# The first Matsubara frequency rule

## The claim

**Student:** The electron–boson self-energy contains Bose and Fermi factors. Why should its value at the first Matsubara frequency be linear in temperature, with no $T^2$ or $T^3$ term?

**Lecturer:** Fix the model first. Write $\theta=k_BT$ and measure frequencies as energies. The fermionic frequencies are $\omega_n=(2n+1)\pi\theta$ and the bosonic ones are $\nu_j=2\pi j\theta$. Electron energies $\xi$ are counted from the chemical potential, which absorbs static shifts, and $G^{-1}=i\omega_n-\xi-\Sigma$. The metal is in the normal state. Its band is flat, meaning a constant density of states $N$ per spin, and wide, meaning that it runs from $-D$ to $D$ with $D\to\infty$.

A boson of energy $\Omega$ has the propagator $-2\Omega/(\Omega^2+\nu_j^2)$ and couples with a matrix element $g$. The spectrum $\alpha^2F(\Omega)$ is $N$ times the Fermi-surface average of $|g|^2\delta(\Omega-\Omega_q)$, summed over boson branches. We take it to be independent of the electron's energy and direction, zero above a highest boson energy, and such that

$$\lambda(j)=\int_0^\infty\frac{2\Omega\,\alpha^2F(\Omega)}{\Omega^2+\nu_j^2}\,d\Omega \tag{1}$$

is finite at $j=0$. We keep the diagram with one boson line. The claim is

$$\Sigma(i\pi\theta)=-i\pi\theta\,\lambda(0),\qquad \lambda(0)=2\int_0^\infty\frac{\alpha^2F(\Omega)}{\Omega}\,d\Omega . \tag{2}$$

If $\alpha^2F$ does not depend on temperature, this is proportional to $T$.

## Route A: pairing the Matsubara terms

**Lecturer:** The diagram is $-\theta$ times the sum, over internal frequencies and states, of $|g|^2$ times the boson and bare electron propagators. Turning the sum over states into an energy integral gives

$$\Sigma(i\omega_n)=\theta\sum_m\lambda(n-m)\int_{-D}^{D}\frac{d\xi}{i\omega_m-\xi}=-2i\theta\sum_m\lambda(n-m)\arctan\frac{D}{\omega_m}. \tag{3}$$

The real part of the integrand is odd in $\xi$ and has dropped out. For $D\to\infty$,

$$\Sigma(i\omega_n)=-i\pi\theta\sum_{m=-\infty}^{\infty}\lambda(n-m)\,\operatorname{sgn}\omega_m . \tag{4}$$

**Student:** You took a limit inside an infinite sum, and now you will subtract one infinite series from another. What permits that?

**Lecturer:** By (1), $\lambda(j)$ is positive, even in $j$, and bounded by a constant times $1/j^2$ for $j\ne0$. The series converges absolutely and the arctangent is bounded, so both steps are allowed.

Put $n=0$. A frequency $\omega_m$ with $m\ge0$ contributes $+\lambda(m)$. Its mirror image $\omega_{-m-1}=-\omega_m$ contributes $-\lambda(m+1)$. Hence

$$\sum_{m=-M}^{M-1}\lambda(-m)\operatorname{sgn}\omega_m=\sum_{m=0}^{M-1}\left[\lambda(m)-\lambda(m+1)\right]=\lambda(0)-\lambda(M).$$

As $M\to\infty$ the last term vanishes, which proves (2). Starting from $\pi\theta$, a nonzero transfer of a given size leads once to a positive and once to a negative frequency, and the two terms cancel. The zero transfer has no partner.

**Student:** Then why does the same thing not happen at every frequency?

**Lecturer:** For $n\ge0$, the transfer $j=n-m$ enters (4) with a plus sign when $j\le n$ and with a minus sign when $j\ge n+1$. The terms with $|j|>n$ cancel and leave

$$\Sigma(i\omega_n)=-i\pi\theta\Big[\lambda(0)+2\sum_{j=1}^{n}\lambda(j)\Big]. \tag{5}$$

Each $\lambda(j)$ with $j\ge1$ depends on temperature through $\nu_j$. At $n=0$ that sum is empty. Negative frequencies follow from $\Sigma(-i\omega_n)=-\Sigma(i\omega_n)$, which is (4) with $m\to-m-1$.

## Route B: real scattering and a dispersion relation

**Student:** I distrust a cancellation among imaginary frequencies. Electrons emit and absorb real bosons. Can you get (2) from those processes, without a Matsubara sum?

**Lecturer:** Let $b=1/(e^{\Omega/\theta}-1)$ and $f(x)=1/(e^{x/\theta}+1)$. For a level at energy $\varepsilon$, the golden rule gives the rates of scattering out and in:

$$w_{\rm out}=\frac{2\pi}{\hbar}\int_0^\infty d\Omega\,\alpha^2F\,\big\{(1+b)[1-f(\varepsilon-\Omega)]+b\,[1-f(\varepsilon+\Omega)]\big\},$$

$$w_{\rm in}=\frac{2\pi}{\hbar}\int_0^\infty d\Omega\,\alpha^2F\,\big\{b\,f(\varepsilon-\Omega)+(1+b)f(\varepsilon+\Omega)\big\}.$$

The occupation $p$ of the level obeys $\dot p=w_{\rm in}(1-p)-w_{\rm out}\,p$, so it relaxes at the rate $w_{\rm in}+w_{\rm out}$. To second order in $g$ this rate is $2\Gamma/\hbar$, where $\Gamma=-\operatorname{Im}\Sigma^R$ and $\Sigma^R$ is the retarded self-energy. In the sum the products $bf$ cancel. With $1-f(x)=f(-x)$,

$$\Gamma(\varepsilon)=\pi\int_0^\infty d\Omega\,\alpha^2F(\Omega)\,K(\varepsilon,\Omega), \tag{6}$$

$$K=2b+f(\Omega+\varepsilon)+f(\Omega-\varepsilon)=\coth\frac{\Omega}{2\theta}-\frac12\Big[\tanh\frac{\Omega+\varepsilon}{2\theta}+\tanh\frac{\Omega-\varepsilon}{2\theta}\Big].$$

The self-energy is analytic off the real axis and obeys the dispersion relation

$$\Sigma(z)=\int\frac{d\varepsilon}{\pi}\,\frac{\Gamma(\varepsilon)}{z-\varepsilon},$$

taken between symmetric limits. Since $\Gamma$ is even, the real part cancels at $z=iy$ with $y>0$:

$$\Sigma(iy)=-i\langle\Gamma\rangle_y,\qquad \langle X\rangle_y\equiv\int_{-\infty}^{\infty}\frac{d\varepsilon}{\pi}\,\frac{y\,X(\varepsilon)}{\varepsilon^2+y^2}. \tag{7}$$

So we need the average of $K$ over a Lorentzian of half-width $y$.

**Student:** But the hyperbolic cotangent does not depend on $\varepsilon$. It survives any average, and it carries the Bose factor.

**Lecturer:** The Fermi terms must then cancel it. Use two standard sine transforms, with $s$ an inverse energy:

$$\int_0^\infty\frac{\sin xs}{\sinh\pi\theta s}\,ds=\frac{1}{2\theta}\tanh\frac{x}{2\theta},\qquad \int_0^\infty\frac{\sin xs}{e^{2\pi\theta s}-1}\,ds=\frac{1}{4\theta}\coth\frac{x}{2\theta}-\frac{1}{2x}. \tag{8}$$

The first, with $\sin(\Omega+\varepsilon)s+\sin(\Omega-\varepsilon)s=2\sin\Omega s\cos\varepsilon s$, turns the kernel into

$$K=\coth\frac{\Omega}{2\theta}-2\theta\int_0^\infty\frac{\sin\Omega s\,\cos\varepsilon s}{\sinh\pi\theta s}\,ds .$$

The double integral over $s$ and $\varepsilon$ converges absolutely, so we may average under the integral sign. The Fourier transform of the Lorentzian is $\langle\cos\varepsilon s\rangle_y=e^{-ys}$, and therefore

$$\langle K\rangle_y=\coth\frac{\Omega}{2\theta}-2\theta\int_0^\infty\frac{e^{-ys}\sin\Omega s}{\sinh\pi\theta s}\,ds . \tag{9}$$

Now choose $y=\pi\theta$. Then $e^{-\pi\theta s}/\sinh\pi\theta s=2/(e^{2\pi\theta s}-1)$, and the second transform in (8) applies:

$$\langle K\rangle_{\pi\theta}=\coth\frac{\Omega}{2\theta}-4\theta\Big[\frac{1}{4\theta}\coth\frac{\Omega}{2\theta}-\frac{1}{2\Omega}\Big]=\frac{2\theta}{\Omega}. \tag{10}$$

The Bose factor cancels for each boson energy separately. Inserting (10) into (6) and (7) gives $\Sigma(i\pi\theta)=-i\pi\theta\int 2\alpha^2F\,d\Omega/\Omega$, which is (2) again.

## A model niobium line

**Student:** Suppose the damping on the real axis grows as $T^3$. That term cannot just disappear.

**Lecturer:** Take such a case: a model of a niobium wiring line at 20 K, assumed to be in the normal state. Assume a Debye spectrum $\alpha^2F=\lambda_0(\Omega/\Omega_D)^2$ up to $\Omega_D$, with an assumed $\lambda_0=$ 0.8. Equation (1) then gives $\lambda(0)=\lambda_0$.

To fix $\Omega_D$, use the compiled room-temperature elastic constants listed by Blaschke, $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa, assumed unchanged on cooling. Take an atomic mass of 92.906 amu and an assumed cube edge $a=$ 0.33 nm, with two atoms per cube, which sets the density $\rho$. The Voigt averages $B=(C_{11}+2C_{12})/3$ and $\mu=(C_{11}-C_{12}+3C_{44})/5$ give the sound speeds $v_t=\sqrt{\mu/\rho}$ and $v_l=\sqrt{(B+4\mu/3)/\rho}$. With $3/v^3=2/v_t^3+1/v_l^3$, the cutoff is $\Omega_D=\hbar v(12\pi^2)^{1/3}/a=$ 23.8 meV. This and the following numbers belong to the model.

Since $K(0,\Omega)=2/\sinh(\Omega/\theta)$, the damping at the Fermi level is

$$\Gamma(0)=\frac{2\pi\lambda_0\theta^3}{\Omega_D^2}\int_0^{\Omega_D/\theta}\frac{x^2\,dx}{\sinh x}.$$

It equals 0.191 meV here and tends to $7\pi\zeta(3)\lambda_0\theta^3/\Omega_D^2$ for $\theta\ll\Omega_D$. That is your $T^3$ law. Yet (2) gives $i\Sigma(i\pi\theta)=$ 4.33 meV, linear in $T$.

**Student:** Then where has the thermal scattering gone?

**Lecturer:** At zero temperature $K$ is 1 for $|\varepsilon|>\Omega$ and 0 for $|\varepsilon|<\Omega$. Averaged over the same Lorentzian, this step contributes $2\int\alpha^2F\arctan(\pi\theta/\Omega)\,d\Omega=$ 4.06 meV to $i\Sigma$. It falls short of the linear value because $\arctan x<x$. By (10), the thermal part of $K$ supplies the missing 0.273 meV.

Splitting $K$ into its zero-temperature step and its thermal part works at any temperature, and the plot follows both contributions to $i\Sigma(i\pi\theta)$ in the normal state, with $\lambda_0=$ 0.8 and $\Omega_D=$ 23.8 meV held fixed. The step part bends below the straight line $\pi\theta\lambda_0$, and the thermal part makes up exactly the difference. Their sum stays linear in $T$, although the damping $\Gamma(0)$, drawn for comparison, starts as $T^3$.

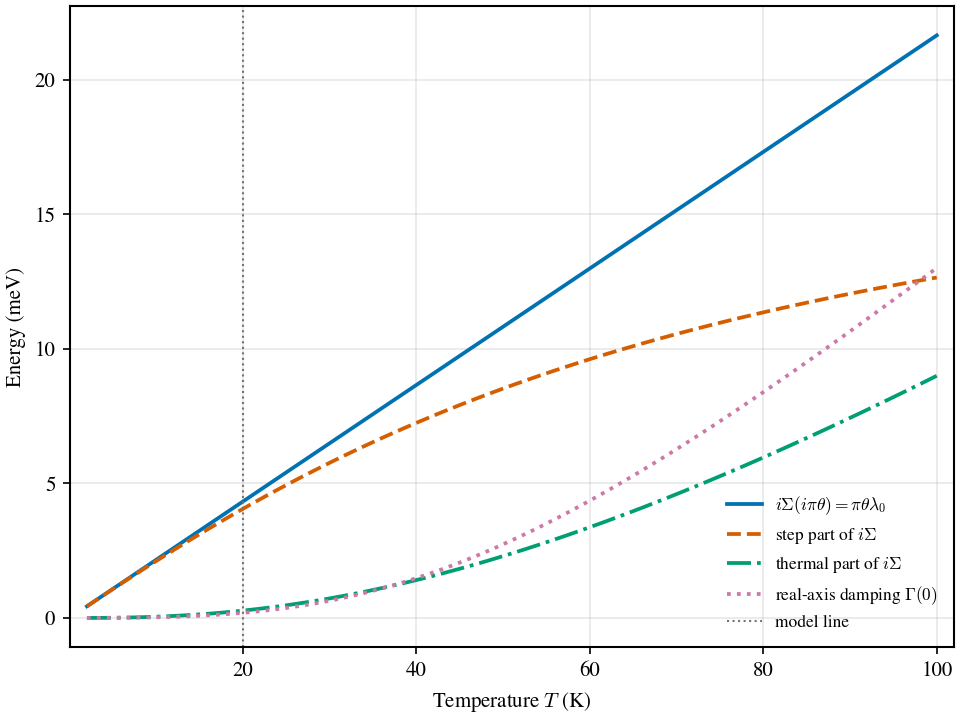

At the next frequency a nonlinear term remains. With $u=2\pi\theta/\Omega_D$, equations (1) and (5) give

$$i\Sigma(3i\pi\theta)=\pi\theta\lambda_0\left[3-2u^2\ln(1+u^{-2})\right].$$

This is 9.83 meV, against 13.0 meV for the linear term alone.

## What each route assumes

**Student:** Do the two routes rest on the same premises?

**Lecturer:** They share the normal state in equilibrium, the constant density of states, a spectrum independent of the electron's energy and direction, and a finite $\lambda(0)$. Both keep one boson line, so neither includes vertex corrections.

Route A takes the Matsubara diagram rules as given and uses the evenness and decay of $\lambda(j)$. The electron propagator enters through its energy integral, so we may dress it. Replace $i\omega_m$ by $i\tilde\omega_m=i\omega_m-\Sigma(i\omega_m)$. By (5), $\tilde\omega_m$ has the sign of $\omega_m$, and the wide-band integral is still $-i\pi\operatorname{sgn}\omega_m$. Thus (4) also solves the self-consistent equation with one boson line.

Route B assumes the golden rule between sharp levels, which is second order in $g$, and a dispersion relation with symmetric limits and no added constant. It needs one common temperature: the first hyperbolic cotangent in (10) comes from the bosons and the second from the electrons. In return it gives $\Sigma(iy)$ for every $y>0$.

**Student:** Both routes sent $D$ to infinity. What does a finite band cost?

**Lecturer:** Pair the terms of (3) as before and use $\arctan(D/\omega_m)=\pi/2-\arctan(\omega_m/D)$ for $m\ge0$. With bare propagators, $\Sigma(i\pi\theta)=-i\pi\theta\lambda(0)(1-\delta)$, where

$$\delta=\frac{2}{\pi\lambda(0)}\sum_{m=0}^\infty\left[\lambda(m)-\lambda(m+1)\right]\arctan\frac{\omega_m}{D}.$$

Each bracket is positive, and $\arctan(\omega_m/D)<(2m+1)\pi\theta/D$. Summation by parts turns $\sum_{m\ge0}(2m+1)[\lambda(m)-\lambda(m+1)]$ into the sum of $\lambda(j)$ over all integers. With $\theta\sum_j2\Omega/(\Omega^2+\nu_j^2)=\coth(\Omega/2\theta)$,

$$0<\delta<\frac{2}{\lambda(0)D}\int_0^\infty\alpha^2F(\Omega)\coth\frac{\Omega}{2\theta}\,d\Omega .$$

For our model with an assumed $D=$ 2 eV, the bound is 0.80 percent.

**Student:** And if the boson spectrum itself changes with temperature?

**Lecturer:** Both derivations work at one fixed temperature, so (2) holds with the spectrum at that temperature. Any temperature dependence of $\lambda(0)$ then passes into $\Sigma(i\pi\theta)$. The absence of $T^2$ and $T^3$ terms follows from (2) together with the premise that $\lambda(0)$ is constant.